\section*{How long does an RC trigger stay on when its rail is decaying?}

\subsection*{The circuit and its conventions}

A resistor $R$ joins the supply rail to a node, and a capacitor $C$ joins that node to ground. An inverter, powered from the same rail, reads the node and drives the gate of an n-channel clamp transistor connected from rail to ground. All voltages are measured from ground. The rail voltage is $V(t)$, the node voltage is $v(t)$, and the trigger's time constant is $\tau=RC$.

The rail is at zero before $t=0$. It then steps to $V_0>0$ and decays:
\begin{equation}
V(t)=V_0e^{-t/T},\qquad t\ge 0 .
\label{eq:rail}
\end{equation}
The inverter output is high, and the clamp is on, while $v<aV$. Here $a$ is a fixed fraction with $0<a<1$. The trigger's on-time $t_{\mathrm{on}}$ is therefore the time at which $v$ first reaches $aV$, where $V$ is the rail voltage at that same instant.

A separate hold stage takes over at $t_{\mathrm{on}}$ and keeps the clamp on for longer. It draws no current from the RC node, so it leaves $t_{\mathrm{on}}$ unchanged.

\paragraph{Pause and predict.} The rail jumps to $V_0$ at $t=0$. Where is the node just after the jump?

\paragraph{Answer.} It is still at zero. The resistor passes a finite current, and a finite current cannot change a capacitor's charge in zero time. Hence $v(0)=0$, and the clamp starts in its on state.

The inverter input draws no current, so the resistor current $(V-v)/R$ equals the capacitor current $C\,dv/dt$:
\begin{equation}
\tau\frac{dv}{dt}+v=V(t),\qquad v(0)=0 .
\label{eq:node}
\end{equation}
One abbreviation shortens the algebra:
\begin{equation}
\delta=1-\frac{\tau}{T},\qquad\text{so that}\qquad \frac1\tau-\frac1T=\frac{\delta}{\tau}.
\label{eq:delta}
\end{equation}
It is positive when the rail decays more slowly than the trigger charges ($T>\tau$), and negative when $T<\tau$.

\subsection*{The result to be derived}

For $\tau\neq T$,
\begin{equation}
t_{\mathrm{on}}=\frac{\tau T}{T-\tau}\,\ln\frac{1}{1-a\left(1-\tau/T\right)}
=\frac{\tau}{\delta}\ln\frac{1}{1-a\delta},
\label{eq:result}
\end{equation}
and for $\tau=T$ the on-time is $aT$.

\paragraph{Pause and predict.} Compare this rail with one that stays at $V_0$. Does the decay lengthen or shorten the on-time? The decaying rail charges the capacitor less strongly, but it also lowers the trip level. Choose a side before you go on; the second derivation settles the matter.

\subsection*{Route 1: build the rail from small steps}

This route finds the node voltage first and the trip time afterwards.

\paragraph{Step 1: the response to one step.} For a rail that jumps from zero to a constant $U$ at time $s$, equation~\eqref{eq:node} with an uncharged capacitor gives
\begin{equation}
v(t)=U\left[1-e^{-(t-s)/\tau}\right],\qquad t\ge s .
\label{eq:step}
\end{equation}
Substitution confirms it: $\tau\,dv/dt=Ue^{-(t-s)/\tau}$, and adding $v$ gives $U$.

\paragraph{Pause and predict.} The real rail is a jump followed by a smooth fall. How can you assemble it from steps?

\paragraph{Step 2: superposition.} Use one upward step $V_0$ at $t=0$, followed by a small step at every later time $s$. The small step is
\begin{equation}
dV=-\frac{V_0}{T}e^{-s/T}\,ds .
\end{equation}
Equation~\eqref{eq:node} is linear, so the responses add:
\begin{equation}
\frac{v(t)}{V_0}=1-e^{-t/\tau}-\frac1T\int_0^t e^{-s/T}\left[1-e^{-(t-s)/\tau}\right]ds .
\label{eq:super}
\end{equation}

\paragraph{Step 3: the integral.} The first part of the integral is
\begin{equation}
\frac1T\int_0^t e^{-s/T}\,ds=1-e^{-t/T}.
\end{equation}
In the second part the exponents combine through equation~\eqref{eq:delta}. For $\delta\neq0$,
\begin{equation}
\frac{e^{-t/\tau}}{T}\int_0^t e^{\delta s/\tau}\,ds
=\frac{\tau}{T\delta}\left(e^{-t/T}-e^{-t/\tau}\right).
\end{equation}
Insert both parts in equation~\eqref{eq:super}. The two ones cancel, which leaves
\begin{equation}
\frac{v(t)}{V_0}=\left(e^{-t/T}-e^{-t/\tau}\right)\left(1+\frac{\tau}{T\delta}\right).
\end{equation}
Since $\tau/T=1-\delta$, the last bracket is $1+(1-\delta)/\delta=1/\delta$. Therefore
\begin{equation}
v(t)=\frac{V_0}{\delta}\left(e^{-t/T}-e^{-t/\tau}\right).
\label{eq:v}
\end{equation}

\paragraph{Pause and predict.} The inverter compares $v$ with $aV(t)$. Which quantity should you form next?

\paragraph{Step 4: the ratio.} Divide equation~\eqref{eq:v} by equation~\eqref{eq:rail}. The step height $V_0$ cancels:
\begin{equation}
\frac{v(t)}{V(t)}=\frac{1-e^{-\delta t/\tau}}{\delta}.
\label{eq:ratio}
\end{equation}
The time derivative of this ratio is $e^{-\delta t/\tau}/\tau$, which is positive for either sign of $\delta$. The ratio therefore crosses $a$ at most once, and the inverter does not switch back.

\paragraph{Step 5: the trip.} Set the ratio equal to $a$:
\begin{equation}
e^{-\delta t_{\mathrm{on}}/\tau}=1-a\delta .
\end{equation}
The right side equals $1-a+a\tau/T$, which is positive, so its logarithm exists. Taking it gives
\begin{equation}
t_{\mathrm{on}}=\frac{\tau}{\delta}\ln\frac1{1-a\delta}.
\end{equation}
For $\delta>0$ the logarithm is positive; for $\delta<0$ both it and the prefactor are negative. The time is positive in both cases. Writing $\tau/\delta=\tau T/(T-\tau)$ gives equation~\eqref{eq:result}.

\paragraph{Step 6: equal time constants.} When $\tau=T$, the exponent $\delta s/\tau$ in Step 3 vanishes, and the second part of the integral becomes $(t/T)e^{-t/T}$. Equation~\eqref{eq:super} then gives
\begin{equation}
v(t)=V_0\frac tT e^{-t/T},\qquad \frac{v(t)}{V(t)}=\frac tT .
\end{equation}
The ratio rises linearly and reaches $a$ at $t_{\mathrm{on}}=aT$.

\subsection*{Route 2: follow the ratio itself}

This route starts again from equation~\eqref{eq:node} and never solves for $v(t)$.

\paragraph{Step 1: a new variable.} Let $r=v/V$. The clamp turns on at $r=0$, and the trigger ends at $r=a$.

\paragraph{Pause and predict.} Differentiate $v=rV$. What does the exponential rail contribute?

\paragraph{Step 2: its equation of motion.} The product rule gives $dv/dt=V\,dr/dt+r\,dV/dt$, and equation~\eqref{eq:rail} gives $dV/dt=-V/T$. Put these into equation~\eqref{eq:node} and divide by $\tau V$, which is positive:
\begin{equation}
\frac{dr}{dt}=\frac{1-r}{\tau}+\frac rT .
\label{eq:rdot}
\end{equation}
The first term is the charging of the capacitor. The second is the fall of the rail, which raises the ratio even when $v$ stands still. Neither term contains $t$ explicitly.

\paragraph{Pause and predict.} The rate depends on $r$ alone. How can you obtain the time without first finding $r(t)$?

\paragraph{Step 3: separate and integrate.} For $0\le r\le a<1$ the rate is positive, so $r$ can serve as the integration variable. Equation~\eqref{eq:delta} turns the rate into $(1-\delta r)/\tau$, and
\begin{equation}
t_{\mathrm{on}}=\int_0^a\frac{dr}{(1-r)/\tau+r/T}
=\tau\int_0^a\frac{dr}{1-\delta r}.
\label{eq:integral}
\end{equation}
For $\delta\neq0$ the antiderivative is $-\ln(1-\delta r)/\delta$, hence
\begin{equation}
t_{\mathrm{on}}=\frac{\tau}{\delta}\ln\frac{1}{1-a\delta},
\end{equation}
which is equation~\eqref{eq:result}. For $\delta=0$ the integrand is 1, and $t_{\mathrm{on}}=a\tau=aT$.

\paragraph{The earlier prediction.} In equation~\eqref{eq:integral} the integrand grows with $\delta$ at every $r>0$, and $\delta$ grows with $T$. At fixed $\tau$ and $a$, a faster rail decay therefore gives a shorter on-time. A constant rail corresponds to $T\to\infty$, or $\delta\to1$, so
\begin{equation}
t_{\mathrm{on}}<\tau\ln\frac1{1-a}\qquad\text{for every finite }T .
\label{eq:bound}
\end{equation}
The falling trip level outweighs the weaker charging.

The rail decay time $T$, in units of $\tau$, is varied in the plot of $t_{\mathrm{on}}/\tau$, with an assumed trip fraction held at $a=$ 0.5. The on-time rises with $T$ and approaches the constant-rail value from below.

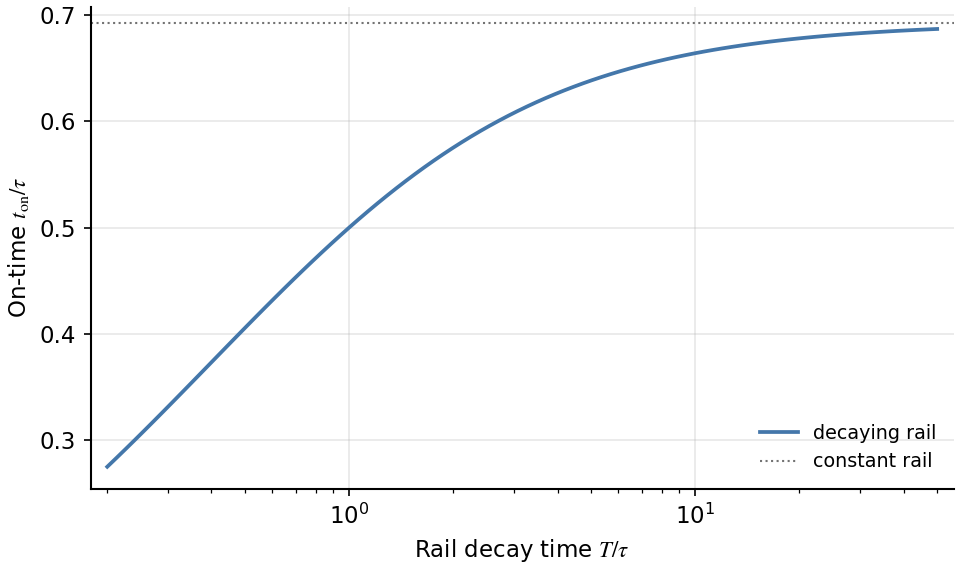

\subsection*{What each route assumes}

Both routes use the exponential rail of equation~\eqref{eq:rail}, an initially uncharged capacitor, an inverter without input current or switching delay, and a trip fraction $a$ that does not change as the rail falls. Both also take $R$ and $C$ as constants to reach equation~\eqref{eq:result}. They differ in where these premises enter.

\paragraph{Route 1} rests on superposition, so it needs a linear resistor and a linear capacitor. The exponential shape enters through the small steps $dV$. For another smooth decay after the jump, the same construction holds with that decay's own $dV$, and the trip condition $v=aV$ must then be solved for the new waveform.

\paragraph{Route 2} rests on separation of variables. It needs $V>0$, because it divides by $V$, and it needs $(dV/dt)/V$ to be constant, so that time drops out of the rate. It does not need superposition. Suppose that the resistance depends on the ratio as $R\,h(r)$, with $h$ positive and continuous. The charging term becomes $(1-r)/[\tau h(r)]$, and the time is still a single integral:
\begin{equation}
t_{\mathrm{on}}=\int_0^a\frac{dr}{(1-r)/[\tau h(r)]+r/T}.
\end{equation}
Setting $h=1$ returns equation~\eqref{eq:integral}.

\subsection*{Worked example: a short trigger with a hold stage}

Take a trigger with $\tau=$ 50\,ns. The model assumes a rail decay time $T=$ 150\,ns and a trip fraction $a=$ 0.5. Then $\delta=$ 0.667, and equation~\eqref{eq:result} gives
\begin{equation}
t_{\mathrm{on}}=30.4\ \mathrm{ns}.
\end{equation}
On a constant rail the same trigger would stay on for 34.7\,ns, in agreement with the inequality~\eqref{eq:bound}.

The next table varies the assumed decay time and keeps $\tau$ and $a$ fixed. Cover the right-hand column and predict its order first.

\begin{center}
\begin{tabular}{lll}
Rail decay & $T$ (ns) & $t_{\mathrm{on}}$ (ns)\\
\hline
faster than the trigger & 25 & 20.3\\
equal to the trigger & 50 & 25\\
slower than the trigger & 150 & 30.4\\
slower still & 600 & 33.4
\end{tabular}
\end{center}

\paragraph{Pause and predict.} What fraction of the initial rail voltage is left when the short trigger ends?

\paragraph{Answer.} Insert $t_{\mathrm{on}}$ in equation~\eqref{eq:rail} and use $T\delta=T-\tau$:
\begin{equation}
\frac{V(t_{\mathrm{on}})}{V_0}=\left(1-a\delta\right)^{\tau/(T-\tau)} .
\end{equation}
For the model with $T=$ 150\,ns this fraction is 0.816. The hold stage must cover the rest of the decay.

Let the clamp be required to stay on until the rail has fallen to a fraction $f$ of $V_0$, with the exponential decay continuing throughout. The rail reaches $fV_0$ at $T\ln(1/f)$, so the hold stage must last
\begin{equation}
t_{\mathrm{hold}}=T\ln\frac1f-t_{\mathrm{on}} .
\end{equation}
With an assumed $f=$ 0.05, this is 419\,ns, which is longer than the trigger's own on-time.

\paragraph{Pause and predict.} Suppose that the hold stage is removed and the RC trigger must cover the whole interval. By roughly what factor must $\tau$ grow?

\paragraph{Answer.} Set $t_{\mathrm{on}}=T\ln(1/f)$ in equation~\eqref{eq:result} and write $x=\tau/T$:
\begin{equation}
\frac{x}{x-1}\ln\left[1+a(x-1)\right]=\ln\frac1f .
\end{equation}
The first integral in equation~\eqref{eq:integral} increases with $\tau$ at fixed $T$, so this equation has at most one positive root. Here the root is $x=$ 35.8, and the time constant would be 5370\,ns. That is 107 times the short trigger's time constant. In this model the hold stage supplies the long conduction time while the RC trigger keeps its short time constant.